# Tunnelling through a mean barrier: Simmons' formula and its ohmic limit

**Student:** I want the current through the oxide gap of a Pt/TiO₂/Pt resistive switch. Why should one average barrier height suffice?

**Lecturer:** First the premises. Two identical metal electrodes are separated by a gap of width $s$. Electrons are independent, tunnel elastically, conserve their momentum parallel to the interfaces, and have one isotropic parabolic mass $m$ everywhere. The temperature is zero.

Take $e>0$ and $V\ge 0$, with the left electrode negative. Energies are counted from the left band bottom. The left Fermi level is $\mu$, the right one is $\mu-eV$, and $eV<\mu$. $J$ is the magnitude of the current density.

**Student:** And the transmission?

**Lecturer:** It is taken in the WKB form. Let $U(x)$ be the potential energy in the gap and $E_x$ the energy of motion along $x$. Then
$$D(E_x)=\exp\left[-\frac{2}{\hbar}\int_0^s\sqrt{2m\,(U(x)-E_x)}\,dx\right],$$
with $U(x)>\mu$ throughout the gap, so that every contributing electron tunnels.

## Counting the electrons

**Student:** Electrons arrive at all angles. Where do they enter?

**Lecturer:** Through the integral over parallel momentum. With two spins, the left-to-right current density is
$$J_{\rightarrow}=2e\int\frac{d^3k}{(2\pi)^3}\,v_x\,D\,f_L .$$
Use $v_x\,dk_x=dE_x/\hbar$ and $d^2k_\parallel=(2\pi m/\hbar^2)\,dE_\parallel$ after the angular integration. The constants combine to
$$\frac{2e}{(2\pi)^3}\,\frac{1}{\hbar}\,\frac{2\pi m}{\hbar^2}=\frac{4\pi me}{h^3}.$$

At zero temperature $f_L$ is a step, so $\int_0^\infty f_L\,dE_\parallel=\mu-E_x$ for $E_x<\mu$, and zero otherwise. The reverse current has the same $D$, with $\mu$ replaced by $\mu-eV$ in the step. Below $E_x=0$ the left electrode has no states. Hence
$$J=\frac{4\pi me}{h^3}\left[\int_0^{\mu}(\mu-E_x)D\,dE_x-\int_0^{\mu-eV}(\mu-eV-E_x)D\,dE_x\right].$$

## Replacing the barrier by its mean

**Student:** Now comes the step I distrust. The mean of a square root is not the square root of the mean.

**Lecturer:** Correct, so we find the order of the error. Define the mean barrier above the Fermi level of the negative electrode,
$$\phi=\frac1s\int_0^s[U(x)-\mu]\,dx ,$$
and write $U(x)-E_x=u+\delta(x)$, where $u=\mu+\phi-E_x$ and $\delta$ has zero mean. Expanding for $|\delta|\ll u$,
$$\frac1s\int_0^s\sqrt{u+\delta}\,dx=\sqrt u\left[1-\frac{\langle\delta^2\rangle}{8u^2}+\dots\right].$$
The first-order term vanishes. The further premise is that the remaining change of the exponent is much less than 1. Then
$$D=e^{-A\sqrt u},\qquad A=\frac{2s\sqrt{2m}}{\hbar}=\frac{4\pi s\sqrt{2m}}{h}.$$

**Student:** Is $\phi$ then independent of the bias?

**Lecturer:** No. Suppose the barrier is rectangular with height $\phi_0$ above the Fermi level at zero bias, and the applied potential drops linearly. Then $U-\mu=\phi_0-eVx/s$, so $\phi=\phi_0-eV/2$. The condition $U>\mu$ requires $eV<\phi_0$. Here $\langle\delta^2\rangle=(eV)^2/12$, and the relative correction to the exponent is $-(eV)^2/(96u^2)$.

## Doing the energy integral

**Lecturer:** Change variable from $E_x$ to $u$. The first integral starts at $u=\phi$, the second at $u=\phi+eV$, and both end at $u=\mu+\phi$. Assume a band deep enough that $e^{-A\sqrt u}$ has decayed before that end, and extend both integrals to infinity:
$$J=\frac{4\pi me}{h^3}\,[K(\phi)-K(\phi+eV)],\qquad K(b)=\int_b^\infty(u-b)\,e^{-A\sqrt u}\,du .$$

Set $y=A\sqrt u$ and $z=A\sqrt b$. Then $du=2y\,dy/A^2$, and
$$K=\frac{2}{A^4}\int_z^\infty(y^3-z^2y)\,e^{-y}\,dy .$$
Integration by parts gives
$$\int_z^\infty y^3e^{-y}dy=(z^3+3z^2+6z+6)e^{-z},\qquad \int_z^\infty ye^{-y}dy=(z+1)e^{-z}.$$
Therefore
$$K(b)=\frac{4}{A^4}\,(z^2+3z+3)\,e^{-z}.$$

For a thick barrier, $z\gg3$, keep $z^2=A^2b$. The prefactor becomes
$$\frac{4\pi me}{h^3}\,\frac{4}{A^2}=\frac{16\pi me}{h^3}\,\frac{h^2}{32\pi^2ms^2}=\frac{e}{2\pi hs^2},$$
and Simmons' formula follows:
$$\boxed{J=\frac{e}{2\pi hs^2}\left[\phi\,e^{-A\sqrt\phi}-(\phi+eV)\,e^{-A\sqrt{\phi+eV}}\right]}$$

**Student:** You approximated two terms and then subtracted them. At small $V$ they nearly cancel. Couldn't the error survive the subtraction?

**Lecturer:** Compare slopes, because each difference is the integral of a slope from $\phi$ to $\phi+eV$. Differentiation gives
$$-K'(b)=\frac{2}{A^2}(z+1)e^{-z},\qquad -\frac{d}{db}\left[\frac{4b}{A^2}e^{-A\sqrt b}\right]=\frac{2}{A^2}(z-2)e^{-z}.$$
Their ratio is $1-3/(z+1)$, which increases with $z$. So the boxed current divided by the current from the full $K$ lies between $1-3/(A\sqrt\phi+1)$ and $1-3/(A\sqrt{\phi+eV}+1)$. It tends to 1 for a thick barrier at any bias within the premises.

## The ohmic limit

**Student:** At low bias, the boxed formula gives me a factor $z-2$. The ohmic formula I was shown has plain $z$.

**Lecturer:** Both have the same leading term. Start from the full $K$. As $V\to0$, $\phi$ tends to $\phi_0$, and by continuity of the slope $K(\phi)-K(\phi+eV)\to-K'(\phi_0)\,eV$. With $z_0=A\sqrt{\phi_0}$,
$$\frac JV\to\frac{4\pi me^2}{h^3}\,\frac{2}{A^2}(1+z_0)e^{-z_0}=\frac{e^2}{4\pi hs^2}(1+z_0)e^{-z_0}.$$
The bracket in the boxed formula would put $z_0-2$ in place of $1+z_0$. For $z_0\gg3$ both reduce to $z_0=4\pi s\sqrt{2m\phi_0}/h$, so
$$\boxed{\frac JV=\frac{e^2\sqrt{2m\phi_0}}{h^2s}\,e^{-A\sqrt{\phi_0}}}$$

With $s$ in ångström and $\phi_0$ in eV, the exponent $A\sqrt{\phi_0}$ is 1.025 times $s\sqrt{\phi_0}\sqrt{m/m_e}$.

**Student:** How low is low bias?

**Lecturer:** For the linearly dropping potential, the integration interval is centred on $\phi_0$ and extends $eV/2$ to each side. To first order the exponent changes by $z_0eV/(4\phi_0)$ from the centre to an end. Linear response requires this to be much less than 1. The odd part of the variation cancels across the interval, so the correction to $J/V$ starts at second order.

## A gap in the switch

**Student:** Put in numbers for the Pt/TiO₂/Pt gap.

**Lecturer:** We use a model gap with an assumed length of 4 rutile cells along $c$. The compiled lattice constant is $c$ = 2.95889 Å (Burdett 1987), so $s$ = 1.18 nm. Further assumed parameters are $\phi_0$ = 1 eV, $m/m_e$ = 1, a band depth $\mu$ = 5 eV and a uniformly conducting area of 25 nm². The read bias is 0.1 V.

The exponent is $z_0$ = 12.1. The ohmic formula gives $J/V$ = 1.44 × 10⁴ A/(V cm²), and hence a current of 3.61 × 10⁻¹⁰ A at the read bias.

**Student:** And without linearising?

**Lecturer:** The mean barrier is now $\phi$ = 0.950 eV. The three expressions compare as follows:

| Expression | Current (A) |
|---|---|
| Simmons' bracket | 3.06 × 10⁻¹⁰ |
| Ohmic formula | 3.61 × 10⁻¹⁰ |
| Full $K$ | 3.96 × 10⁻¹⁰ |

**Student:** So the ohmic formula lies closer to the full $K$ than the bracket it supposedly comes from?

**Lecturer:** In this model, yes. The slopes explain it: $z_0$ lies between $z_0-2$ and $z_0+1$, and nearer to the latter. The bracket gives 77.1 percent of the full-$K$ current, inside the bounds derived above.

**Student:** Perhaps the finite bias causes the difference.

**Lecturer:** We can separate that effect. Dividing the full-$K$ current by its own zero-bias slope times $V$ gives 1.014. The departure of this ratio from 1 is the nonlinearity, while $z_0eV/(4\phi_0)$ is 0.303.

The curve of Simmons' bracket starts below the ohmic line and crosses it as the bias grows, whereas the full-$K$ curve lies above that line throughout. Plotted is $J/V$ against the bias for the model gap, with $s$ = 1.18 nm, $\phi_0$ = 1 eV and $m/m_e$ = 1 held fixed. At the read bias, marked by the vertical line, both curves are still nearly flat, so the spread between the three expressions there comes mainly from their prefactors.

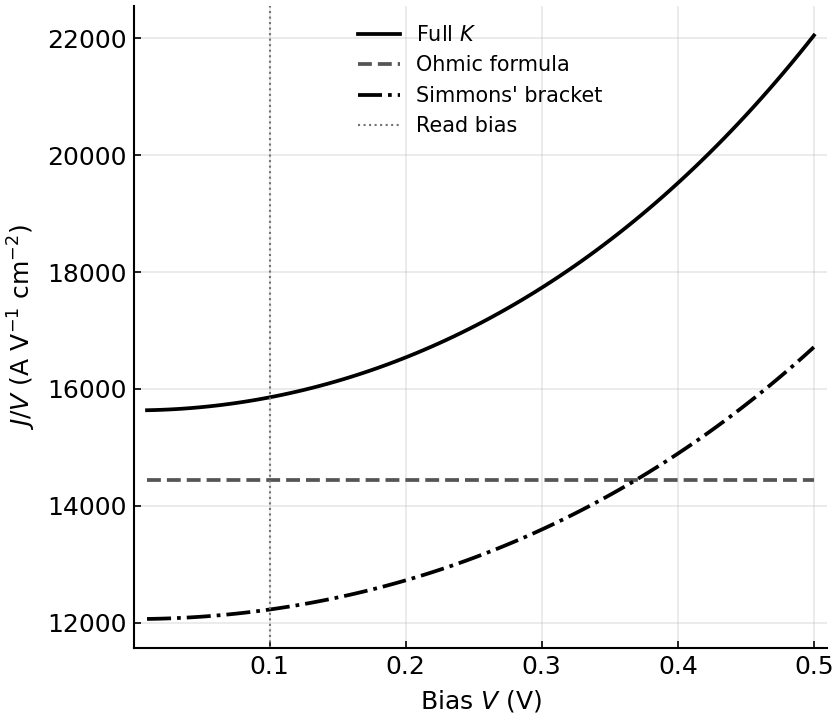

**Student:** And the averaging I distrusted?

**Lecturer:** Integrating the sloping barrier's WKB exponent directly, over the finite band, gives 3.97 × 10⁻¹⁰ A. This agrees with the full-$K$ current to within 1 percent. For this model gap, the mean barrier therefore reproduces the WKB current to that accuracy, and dropping $3z+3$ from $K$ makes the larger difference.